**Student:** The phonon self-energy has one bare and one screened vertex. Why may I compute its frequency dependence with two statically screened ones?

**Lecturer:** Take collisionless jellium at zero temperature, with electrons of mass $m$ and singly charged ions of mass $M$, both of density $n$. For a longitudinal wave $e^{i(qx-\omega t)}$ the response functions are scalars. Let $\chi_0(\omega)$ be the independent-electron density response, and use the random-phase approximation, with kernel $K=e^2/(\varepsilon_0q^2)$ in SI units.

The bare vertex, chosen real, is the electron's potential energy per unit mass-weighted ion displacement, $g_b=Kq\sqrt{n/M}$. Thus $g_b^2=K\Omega^2$ with $\Omega^2=ne^2/(\varepsilon_0M)$, and the mode obeys $\omega^2=\Omega^2+\Pi(\omega)$. The induced density $n_1=\chi_0g_s$ and the screened vertex $g_s=g_b+Kn_1$ give $g_s=g_b/\kappa$, where $\kappa=1-K\chi_0$, and

$$\Pi=g_bn_1=g_b\chi_0g_s=g_s\chi_0g_s-n_1Kn_1 .$$

**Student:** The last form is the same number. What have you gained?

**Lecturer:** Stationarity. Put a trial density $\nu$ into it and complete the square:

$$F_\omega(\nu)=\chi_0(\omega)(g_b+K\nu)^2-K\nu^2=\Pi(\omega)-K\kappa(\omega)\,[\nu-n_1(\omega)]^2. \tag{1}$$

Here the assumption enters: we freeze the screening cloud at its static value, $\nu=n_1(0)$. Write $g_0=g_s(0)$ and $\Delta=\chi_0(\omega)-\chi_0(0)$. Because $K$ is independent of frequency, the term $K\nu^2$ cancels in the difference

$$F_\omega(n_1(0))-\Pi(0)=g_0^2\Delta .$$

Freezing the cloud in $g_b\chi_0g_s$ would instead give $\kappa(0)g_0^2\Delta$, which is wrong at first order in $\Delta$.

**Student:** But the cloud does depend on frequency. What have you lost?

**Lecturer:** The square in (1). Since $\kappa(\omega)=\kappa(0)-K\Delta$, the cloud changes by $n_1(\omega)-n_1(0)=g_0\Delta/\kappa(\omega)$. Therefore

$$\Pi(\omega)-\Pi(0)=g_0^2\Delta+\frac{Kg_0^2\Delta^2}{\kappa(\omega)}=g_0\,\Delta\,g_s(\omega). \tag{2}$$

For $|K\Delta|\ll\kappa(0)$, the first correction is $Kg_0^2\Delta^2/\kappa(0)$.

The same algebra gives the downfolding identity. Replace $\chi_0(0)$ by the response without the transitions inside a chosen subspace. Then $\Pi(0)$ becomes the constrained self-energy, and $g_0$ becomes the partially screened vertex, paired in (2) with the fully screened one.

**Student:** The correction is second order, so I would discard it.

**Lecturer:** It is second order in $\Delta$, which is complex. Count powers of $s=\omega/(qv_F)$ instead, with $v_F$ the Fermi velocity. For $q\to0$ at fixed $s$, the Lindhard function is $\chi_0=-Nf(s)$, where $N=3n/(mv_F^2)$ is the density of states for both spins and

$$f(s)=\frac12\int_{-1}^{1}\frac{\mu\,d\mu}{\mu-s-i0}=1-\frac s2\ln\frac{1+s}{1-s}+\frac{i\pi s}{2}.$$

The closed form continues analytically to complex $s$ with $|s|<1$. As $KN\to\infty$, the static frequency $\omega_0^2=\Omega^2/\kappa(0)$ tends to $\Omega^2/(KN)=c_0^2q^2$, with the Bohm–Staver speed

$$c_0=s_0v_F,\qquad s_0=\sqrt{\frac{m}{3M}} .$$

In this limit $g_0^2N\to\omega_0^2$, and the two terms of (2) become

$$g_0^2\Delta=\omega_0^2(1-f)=\omega_0^2\left[-\frac{i\pi s}{2}+s^2+O(s^4)\right],$$

$$\frac{Kg_0^2\Delta^2}{\kappa(\omega)}=\omega_0^2\,\frac{(1-f)^2}{f}=\omega_0^2\left[-\frac{\pi^2s^2}{4}+O(s^3)\right].$$

For real $s$, the leading part of $\Delta$ is imaginary. Its square is real and of the same order as the real term you kept.

The real part of $[\Pi(\omega)-\Pi(0)]/\omega_0^2$ is plotted against real $s$, together with the separate contributions of the two terms of (2), for $q\to0$ and $KN\to\infty$. Your frozen-cloud term starts upward as $s^2$, but the term you would discard starts downward as $-\pi^2s^2/4$ and outweighs it. Their sum therefore falls below the static value, while the frozen cloud alone rises above it.

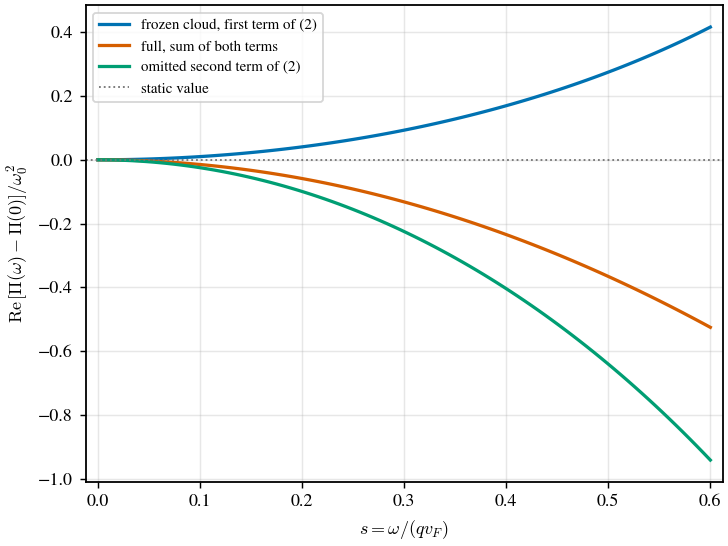

**Student:** The damping also makes the root complex. Couldn't that cancel your extra term?

**Lecturer:** Solve for the root. The frozen cloud gives $s^2=s_0^2(2-f)$, and the full expression (2) gives $s^2=s_0^2/f$. Both expand as

$$s^2=s_0^2\left[1-\frac{i\pi s}{2}+bs^2+\dots\right],$$

with $b=1$ when frozen and $b=1-\pi^2/4$ in full. Insert $s=s_0(1+x_1s_0+x_2s_0^2+\dots)$. Successive orders give $2x_1=-i\pi/2$ and $x_1^2+2x_2=-i\pi x_1/2+b$, so $x_1=-i\pi/4$ and $x_2=b/2-\pi^2/32$. With $\omega=cq-i\gamma$, the leading terms are

$$\frac{\gamma}{\omega_0}=\frac{\pi s_0}{4},\qquad \frac{c-c_0}{c_0}=\left(\frac b2-\frac{\pi^2}{32}\right)s_0^2 .$$

Your feedback is the $-\pi^2/32$, which is common to both treatments. Releasing the cloud therefore changes the sound speed by

$$\frac{\delta c}{c_0}=-\frac{\pi^2}{8}s_0^2=-\frac{\pi^2m}{24M},$$

within our premises: the random-phase kernel, zero temperature, no collisions, $q\to0$ and $s_0\ll1$.

**Student:** How large is that for sodium?

**Lecturer:** Give the ions the sodium mass, 22.99 amu, and assume a density parameter $r_s$ of 4, defined by $n=3/[4\pi(r_sa_0)^3]$ with $a_0$ the Bohr radius. With $v_F=\hbar(3\pi^2n)^{1/3}/m$, this model has $v_F$ = 1.05 × 10⁶ m/s, $s_0$ = 0.00282 and $c_0$ = 2.96 km/s.

| Screening cloud | $x_2$ | $(c-c_0)/c_0$ | $c-c_0$ in m/s |
|---|---|---|---|
| Frozen | $1/2-\pi^2/32$ | 1.52 × 10⁻⁶ | 0.00451 |
| Full | $1/2-5\pi^2/32$ | −8.29 × 10⁻⁶ | −0.0245 |

The correction $\delta c/c_0$ is −9.81 × 10⁻⁶.

**Student:** So the frozen cloud does give the sound speed.

**Lecturer:** To that relative accuracy, yes. It also gives the leading damping, $\gamma/\omega_0$ = 0.00222; solving both dispersion relations without expansion shows that releasing the cloud changes $\gamma$ by the fraction −2.3 × 10⁻⁵. But it fails for the nonadiabatic shift $c-c_0$. The omitted term is 6.4 times as large in magnitude as the frozen-cloud shift, and it reverses the sign.